You need a small magnetic switch-reader that works by heat. Heat flows from left to right through a sheet of ions, with 1 K between its ends, at about 20 K. When the sheet's magnetisation, which points out of the plane, is reversed, the temperature difference between top and bottom edges must change by at least 1 mK. The ions are neutral, but their magnetic moments push each moving ion sideways relative to its neighbours, and the push reverses with the magnetisation.

Two model spring networks are on offer. In one, displacing an ion along x never causes a force along y. In the other, diagonal springs mix the two directions. Which do you choose?

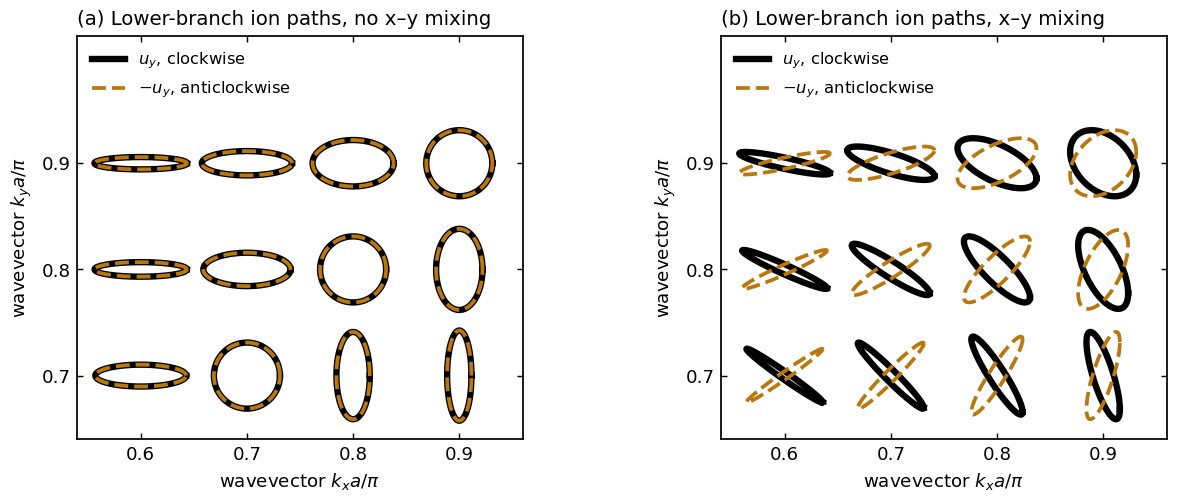

Each solid loop is the calculated path of an ion, enlarged, in the lower-frequency wave at that wavevector. The dashed loop is the same path with the y-motion flipped, while the ion's site stays put.

**The test.** Reversing the magnetisation makes the ions run round the *solid* loops the other way. Now check in each panel whether the dashed loops, which also run the other way, lie on the solid ones.

Where they do, reversing the magnet amounts to flipping the sign of every y-motion. No site gains or loses energy by that, so the edge thermometers read the same as before. But reflecting the whole sheet top to bottom also reverses its magnetisation, and it swaps the thermometers. The top–bottom difference must therefore change sign. Only zero can both stay the same and change sign, so this network gives no signal, however strong the sideways push.

**What mixing changes.** In panel (a), find the round loop in the row $k_ya/\pi=0.8$. Here $k_x=k_y$, so the springs are equally stiff along x and y and favour neither. At the same place in panel (b), the solid loop is stretched along one diagonal, the softer one for this wave. Flipping y stretches it along the other diagonal, where the springs are stiffer. The flipped path no longer fits the reversed magnet, and the argument for zero is gone.

**The choice.** Take the network with x–y mixing. For a 32-ion model sheet with diagonal springs of 5 N/m, the calculated top edge is 1.85 mK colder than the bottom, and 1.85 mK warmer after reversal. The change is

$$2\times1.85\ \text{mK}=3.7\ \text{mK},$$

which is 3.7 times the need, a margin of 2.7 mK.

**Hold the springs to specification.** Mixing permits a signal but does not fix its size. With diagonal springs of 3 N/m, the calculated signal has the opposite sign. Somewhere between 3 and 5 N/m it must pass through zero, and there the reader would fail even though the loops still disagree.